# How do symplectic eigenvalues give the entanglement entropy of coupled oscillators?

I have two identical niobium LC resonators joined by a capacitor, which I treat as lossless and in their joint ground state. I want the entanglement entropy of one of them. The recipe I have is to take the position and momentum covariance matrices of the subsystem, get numbers $\nu_k^2$ as the eigenvalues of $X_AP_A/\hbar^2$, and insert them into

$$S=\sum_k\left[(\nu_k+\tfrac12)\ln(\nu_k+\tfrac12)-(\nu_k-\tfrac12)\ln(\nu_k-\tfrac12)\right].$$

Why do second moments fix the whole spectrum of the reduced density matrix? And since my coupling sits in the kinetic term, can I still use $\nu=(\omega_++\omega_-)/(4\sqrt{\omega_+\omega_-})$, the formula for two masses joined by a spring?

---

## Answer

The reduced state is Gaussian, and a change of coordinates inside the subsystem turns it into a product of single-oscillator states with geometric spectra. Your formula for $\nu$ holds for capacitive coupling too. Here is the derivation.

### Premises

Take $N$ coordinates, each ranging over the real line, with $[x_i,p_j]=i\hbar\delta_{ij}$ and

$$H=\tfrac12\,p^TGp+\tfrac12\,x^TKx .$$

- $G$ and $K$ are constant, real, symmetric and positive definite.
- The system is in its ground state $|\psi\rangle$.
- Subsystem $A$ consists of the first $N_A$ coordinates and $B$ of the rest. The partition is one of modes, and "identical oscillators" means equal parameters, so no symmetrisation in the $x_i$ is imposed.
- The entropy is $S=-\mathrm{Tr}\,\rho_A\ln\rho_A$, with $\rho_A=\mathrm{Tr}_B|\psi\rangle\langle\psi|$ and $0\ln0=0$. Matrix square roots are the positive ones.

### 1. The ground state

The canonical pair $z=G^{-1/2}x$, $p_z=G^{1/2}p$ gives

$$H=\tfrac12\,p_z^Tp_z+\tfrac12\,z^T\Omega^2z,\qquad \Omega=\left(G^{1/2}KG^{1/2}\right)^{1/2}.$$

Rotating to the eigenvectors of $\Omega$ separates $H$ into unit-mass oscillators whose frequencies are the eigenvalues of $\Omega$. The product of their ground states is proportional to $\exp(-z^T\Omega z/2\hbar)$, so

$$\psi(x)=\left(\frac{\det W}{(\pi\hbar)^N}\right)^{1/4}\exp\left(-\frac{x^TWx}{2\hbar}\right),\qquad W=G^{-1/2}\,\Omega\,G^{-1/2}.\tag{1}$$

### 2. Second moments determine the reduced state

For real vectors $a,b$ define the characteristic function $\chi(a,b)=\langle e^{i(a\cdot x+b\cdot p)}\rangle$. The commutator of $a\cdot x$ and $b\cdot p$ is a number, so the Baker–Campbell–Hausdorff formula splits the exponential into $e^{ib\cdot p/2}e^{ia\cdot x}e^{ib\cdot p/2}$. The outer factors are translations, and therefore

$$\chi=\int d^Nx\;\psi(x-\tfrac{\hbar b}{2})\,e^{ia\cdot x}\,\psi(x+\tfrac{\hbar b}{2})=e^{-\hbar b^TWb/4}\int d^Nx\;\psi(x)^2e^{ia\cdot x}.$$

The remaining integral is the Fourier transform of a Gaussian, which gives

$$\chi=\exp\left(-\tfrac12a^TXa-\tfrac12b^TPb\right),\qquad X=\frac\hbar2W^{-1},\quad P=\frac\hbar2W.\tag{2}$$

Expanding to second order in $a$ and $b$ identifies $X_{ij}=\langle x_ix_j\rangle$ and $P_{ij}=\langle p_ip_j\rangle$, and shows that the means and $\langle x_ip_j+p_jx_i\rangle$ vanish.

An operator acting on $A$ has the same expectation in $\rho_A$ as in $|\psi\rangle$. The partial trace thus amounts to setting the $B$ components of $a$ and $b$ to zero:

$$\chi_A(a,b)=\exp\left(-\tfrac12a^TX_Aa-\tfrac12b^TP_Ab\right),\tag{3}$$

where $X_A$ and $P_A$ are the $N_A\times N_A$ blocks belonging to $A$. By Weyl's inversion formula,

$$\rho_A=\left(\frac{\hbar}{2\pi}\right)^{N_A}\int d^{N_A}a\;d^{N_A}b\;\chi_A(a,b)\,e^{-i(a\cdot x_A+b\cdot p_A)},$$

two states with the same characteristic function are equal. Hence $X_A$ and $P_A$ determine $\rho_A$.

### 3. Separating the subsystem into independent modes

Both blocks are positive definite, being principal submatrices of positive definite matrices. There is therefore an orthogonal $R$ with

$$\frac{1}{\hbar^2}X_A^{1/2}P_AX_A^{1/2}=RD^2R^T,\qquad D=\mathrm{diag}(\nu_1,\dots,\nu_{N_A}),\quad\nu_k>0.$$

Multiplying by $X_A^{1/2}$ on the left and by $X_A^{-1/2}$ on the right is a similarity transformation, so

$$\boxed{\;\nu_k^2\ \text{are the eigenvalues of}\ X_AP_A/\hbar^2\;}\tag{4}$$

Now introduce the dimensionless variables

$$\tilde x=Tx_A,\qquad \tilde p=\frac1\hbar\,(T^{-1})^Tp_A,\qquad T=D^{1/2}R^TX_A^{-1/2}.$$

They obey $[\tilde x_k,\tilde p_l]=i\delta_{kl}$. On wave functions of $A$ this change acts as $\phi(x_A)\mapsto|\det T|^{-1/2}\phi(T^{-1}\tilde x)$, which is unitary and so preserves the spectrum of $\rho_A$. The new covariances are

$$\langle\tilde x\tilde x^T\rangle=TX_AT^T=D,\qquad \langle\tilde p\tilde p^T\rangle=D^{-1/2}R^T\left(RD^2R^T\right)RD^{-1/2}=D.$$

The common diagonal entries $\nu_k$ are called the symplectic eigenvalues. The uncertainty relation $\langle\tilde x_k^2\rangle\langle\tilde p_k^2\rangle\ge\frac14$ gives $\nu_k\ge\frac12$. In these variables (3) factorises:

$$\left\langle e^{i(u\cdot\tilde x+v\cdot\tilde p)}\right\rangle=\prod_k e^{-\nu_k(u_k^2+v_k^2)/2}.\tag{5}$$

### 4. The spectrum of one factor

For one mode let $c=(\tilde x+i\tilde p)/\sqrt2$, with number states $|n\rangle$, and consider

$$\rho_\xi=(1-\xi)\sum_{n=0}^\infty\xi^n|n\rangle\langle n|,\qquad 0\le\xi<1.$$

Put $\alpha=(iu-v)/\sqrt2$ and $s=|\alpha|^2=(u^2+v^2)/2$. Normal ordering gives $e^{i(u\tilde x+v\tilde p)}=e^{-s/2}e^{\alpha c^\dagger}e^{-\alpha^*c}$. Terms with unequal powers of $c^\dagger$ and $c$ have no diagonal elements, and $\langle n|c^{\dagger j}c^j|n\rangle=n!/(n-j)!$, so

$$\langle n|e^{i(u\tilde x+v\tilde p)}|n\rangle=e^{-s/2}\sum_{j=0}^n\binom nj\frac{(-s)^j}{j!}.$$

The sum over $n$ and $j$ converges absolutely and can be reordered. With $\sum_n\binom nj\xi^n=\xi^j/(1-\xi)^{j+1}$ it becomes an exponential series:

$$\mathrm{Tr}\,\rho_\xi\,e^{i(u\tilde x+v\tilde p)}=\exp\left[-s\left(\frac12+\frac{\xi}{1-\xi}\right)\right].$$

This equals a factor of (5) when

$$\frac{\xi}{1-\xi}=\nu-\frac12,\qquad\text{that is,}\qquad\xi=\frac{\nu-\frac12}{\nu+\frac12},\tag{6}$$

and $\nu\ge\frac12$ puts this $\xi$ in the allowed range. By the uniqueness shown in step 2, $\rho_A$ is unitarily equivalent to $\bigotimes_k\rho_{\xi_k}$. Its eigenvalues are $\prod_k(1-\xi_k)\xi_k^{n_k}$, with $n_k=0,1,2,\dots$

### 5. The entropy

The mean occupation in $\rho_\xi$ is $\xi/(1-\xi)$, so one mode contributes

$$-\sum_n(1-\xi)\xi^n\left[\ln(1-\xi)+n\ln\xi\right]=-\ln(1-\xi)-\frac{\xi}{1-\xi}\ln\xi .$$

Insert (6), for which $1-\xi=1/(\nu+\frac12)$. Entropies add over a tensor product, and so

$$\boxed{\;S=\sum_{k=1}^{N_A}\left[(\nu_k+\tfrac12)\ln(\nu_k+\tfrac12)-(\nu_k-\tfrac12)\ln(\nu_k-\tfrac12)\right]\;}\tag{7}$$

Each term vanishes at $\nu_k=\frac12$ and has the positive derivative $\ln[(\nu_k+\frac12)/(\nu_k-\frac12)]$ above it. The ground state is therefore entangled if and only if some $\nu_k$ exceeds $\frac12$.

### 6. Two identical oscillators

Let $N=2$, with $H$ invariant under exchange of the oscillators. Then $G$ and $K$ are both diagonal in $x_\pm=(x_1\pm x_2)/\sqrt2$, with eigenvalues $G_\pm$ and $K_\pm$, and (1) gives

$$\omega_\pm=\sqrt{G_\pm K_\pm},\qquad W_\pm=\sqrt{K_\pm/G_\pm}.$$

The two normal modes are uncorrelated and $x_1=(x_++x_-)/\sqrt2$, so by (2)

$$X_{11}=\frac\hbar4\left(\frac1{W_+}+\frac1{W_-}\right),\qquad P_{11}=\frac\hbar4\left(W_++W_-\right).$$

With oscillator 1 as $A$, (4) yields

$$\nu=\frac{\sqrt{X_{11}P_{11}}}{\hbar}=\frac{W_++W_-}{4\sqrt{W_+W_-}}.\tag{8}$$

This depends on the ratio $W_+/W_-$ and is unchanged when the ratio is inverted. For coupling through the potential alone, $G_+=G_-$ and $W_+/W_-=\omega_+/\omega_-$. For coupling through the kinetic term alone, $K_+=K_-$ and $W_+/W_-=\omega_-/\omega_+$. In either case

$$\boxed{\;\nu=\frac{\omega_++\omega_-}{4\sqrt{\omega_+\omega_-}},\qquad\xi=\left(\frac{\sqrt{\omega_+}-\sqrt{\omega_-}}{\sqrt{\omega_+}+\sqrt{\omega_-}}\right)^2,\qquad\lambda_n=(1-\xi)\,\xi^n\;}\tag{9}$$

where the $\lambda_n$ are the eigenvalues of $\rho_A$. The expression for $\xi$ follows from (6) and $\nu\pm\frac12=(\sqrt{\omega_+}\pm\sqrt{\omega_-})^2/(4\sqrt{\omega_+\omega_-})$.

If both couplings are present, use (8). For instance, $K\propto G$ with $G_+\ne G_-$ gives split frequencies but $W_+=W_-$, and hence $S=0$.

### 7. Your circuit

Each resonator has an inductance $L$ and a capacitance $C$ to ground, and $C_c$ joins the two nodes. The coordinates are the node fluxes $\Phi_i$, whose time derivatives are the node voltages:

$$\mathcal L=\frac C2\left(\dot\Phi_1^2+\dot\Phi_2^2\right)+\frac{C_c}2\left(\dot\Phi_1-\dot\Phi_2\right)^2-\frac{\Phi_1^2+\Phi_2^2}{2L}.$$

The conjugate momenta are the node charges $Q_i=\partial\mathcal L/\partial\dot\Phi_i$. The Legendre transform gives a Hamiltonian of the assumed form, with

$$G=\begin{pmatrix}C+C_c&-C_c\\-C_c&C+C_c\end{pmatrix}^{-1},\qquad K=\frac1L\begin{pmatrix}1&0\\0&1\end{pmatrix}.$$

Here $K_+=K_-$, so (9) applies, with

$$\omega_+=\frac1{\sqrt{LC}},\qquad\omega_-=\frac1{\sqrt{L(C+2C_c)}},\qquad W_\pm=\frac1{L\omega_\pm}.$$

Writing $\kappa=C_c/C$, we have $\omega_+/\omega_-=\sqrt{1+2\kappa}$, and (9) becomes

$$\nu=\tfrac12\cosh\left[\tfrac14\ln(1+2\kappa)\right],\qquad\xi=\tanh^2\left[\tfrac18\ln(1+2\kappa)\right].$$

The inductance has dropped out: the capacitance ratio fixes the entanglement, and $\xi=\kappa^2/16+O(\kappa^3)$ as $\kappa\to0$.

How much entanglement does a larger coupling capacitor give? The plot shows the entropy $S$ in natural units and the eigenvalue ratio $\xi=\lambda_{n+1}/\lambda_n$ against $\kappa$, for any $L$, with the example below marked at $\kappa$ = 0.10. Both rise steeply at weak coupling, where $\xi$ follows $\kappa^2/16$, but by $\kappa=1$ the curves are bending over on these logarithmic axes and $\xi$ lies well below that limiting form.

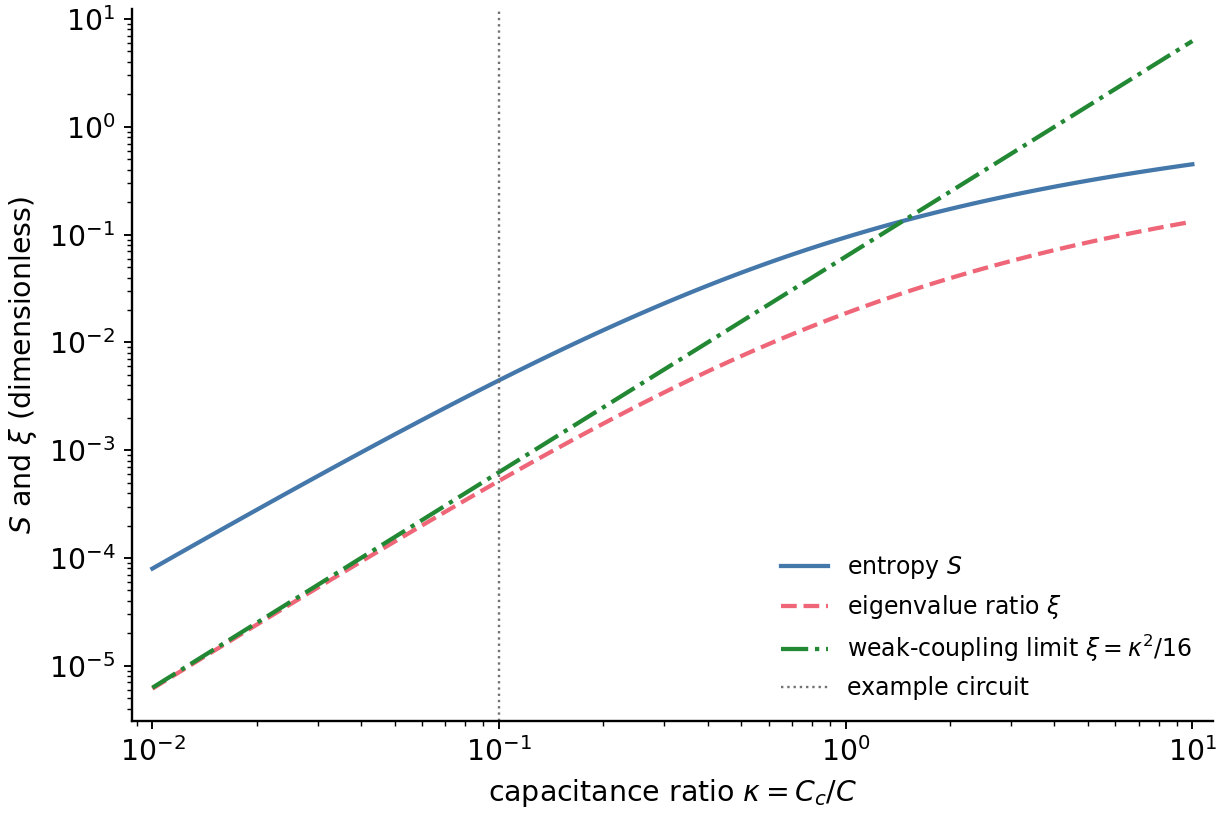

### Numerical illustration

Model the two Nb resonators as lossless, linear, lumped circuits with the assumed values $L$ = 2 nH, $C$ = 400 fF and $C_c$ = 40 fF. The numbers that follow belong to this model.

The normal modes lie at $\omega_+/2\pi$ = 5.627 GHz and $\omega_-/2\pi$ = 5.137 GHz. The flux and charge variances of one resonator are

- $X_{11}/\hbar=L(\omega_++\omega_-)/4$ = 33.8151 Ω,
- $P_{11}/\hbar=(1/\omega_++1/\omega_-)/(4L)$ = 0.00740852 Ω⁻¹.

The square root of their product is $\nu$ = 0.500519, and (9) gives $\xi$ = 5.19 × 10⁻⁴. The three largest eigenvalues of the reduced density matrix are $\lambda_0$ = 0.999481, $\lambda_1$ = 5.19 × 10⁻⁴ and $\lambda_2$ = 2.69 × 10⁻⁷. By (7), the ground-state entanglement entropy between the two resonators is $S$ = 0.00445 in natural units, or $S/\ln2$ = 0.00642 bits.